**1. An unpaired electron sits in a $p_z$ orbital, with $p_x$ and $p_y$ lower by a gap $|\Delta|$. When does the first-order formula $2\zeta/|\Delta|$ give the transverse g-shift to 1 %?**

Here $\zeta$ is the spin-orbit constant, 0.02 eV in panel (c), a silicon-like value. Follow the black dashed curve to where it enters the grey band. The gap at that point is the smallest you can accept, and it is about a hundred times $\zeta$. Only the ratio $x=\zeta/|\Delta|$ matters in this model, so a tenfold larger $\zeta$ needs a tenfold larger gap.

**2. The gap is only 0.1 eV. Which order should you choose?**

Order 2. At 0.1 eV in panel (c), its red curve lies just below zero, while the blue third-order curve has left the band. The third-order term pulls the result down by a little over 1 %, and the fourth pushes it back up by slightly more. Omitting both loses almost nothing; including only the third spoils the balance. If you go beyond order 2 here, add both terms.

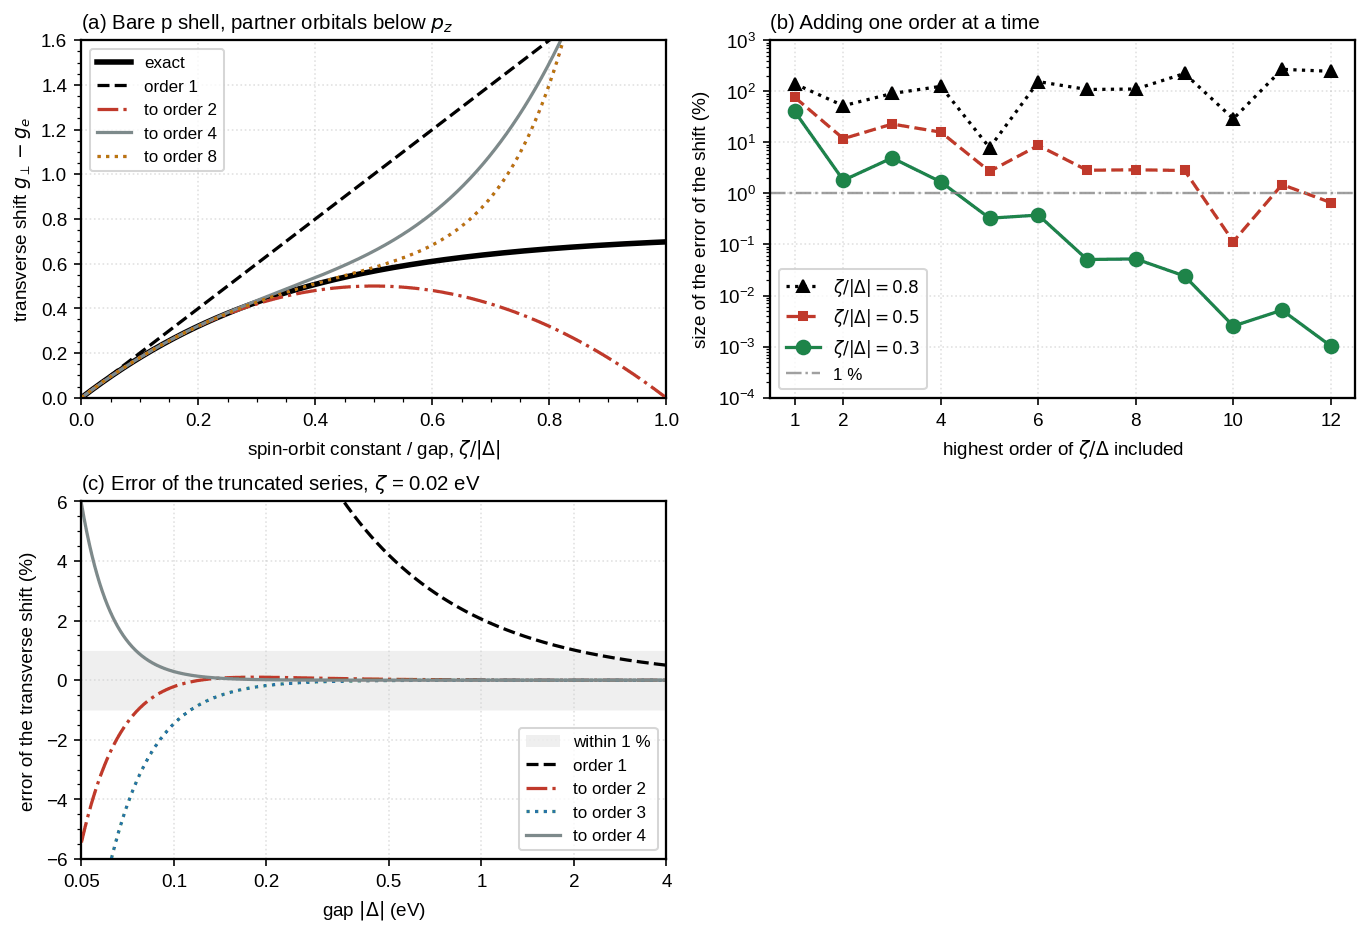

**3. At $x=0.5$, can you stop at the first order whose error is below 1 %?**

Only if you already know the exact answer. In panel (b), find the first red square under the 1 % line, then look at its right-hand neighbour: it is back above. The low point is a near-cancellation of the omitted terms, not a sign that the series has settled. The green points for $x=0.3$ offer a safer criterion: choose the order from which every later point drawn stays below the line. For $x=0.5$, diagonalizing the model directly is the better setting.

**4. Below which gap should you abandon the series altogether, however many orders you can afford?**

The black triangles in panel (b), at $x=0.8$, show no lasting improvement, so the limit should lie between 0.5 and 0.8. Yet the exact curve in panel (a) passes smoothly through that whole range. The obstacle lies at complex $x$.

Spin-orbit coupling mixes $p_z$ with a partner state of opposite spin. The two resulting levels are separated by

$$|\Delta|\sqrt{1+x+\tfrac94x^2}.$$

This never vanishes for real $x$, but it does at two complex conjugate values. Their product is $4/9$, so each has magnitude $2/3$, and a power series about $x=0$ converges only inside that radius.

For $\zeta=0.02$ eV, the limiting gap is $0.02/(2/3)=0.03$ eV. Below it, diagonalize; well above it, choose the order by the accuracy you need. These settings control the error of the expansion, not that of the bare p-shell model, which leaves out the bonding and antibonding states of a real silicon dangling bond.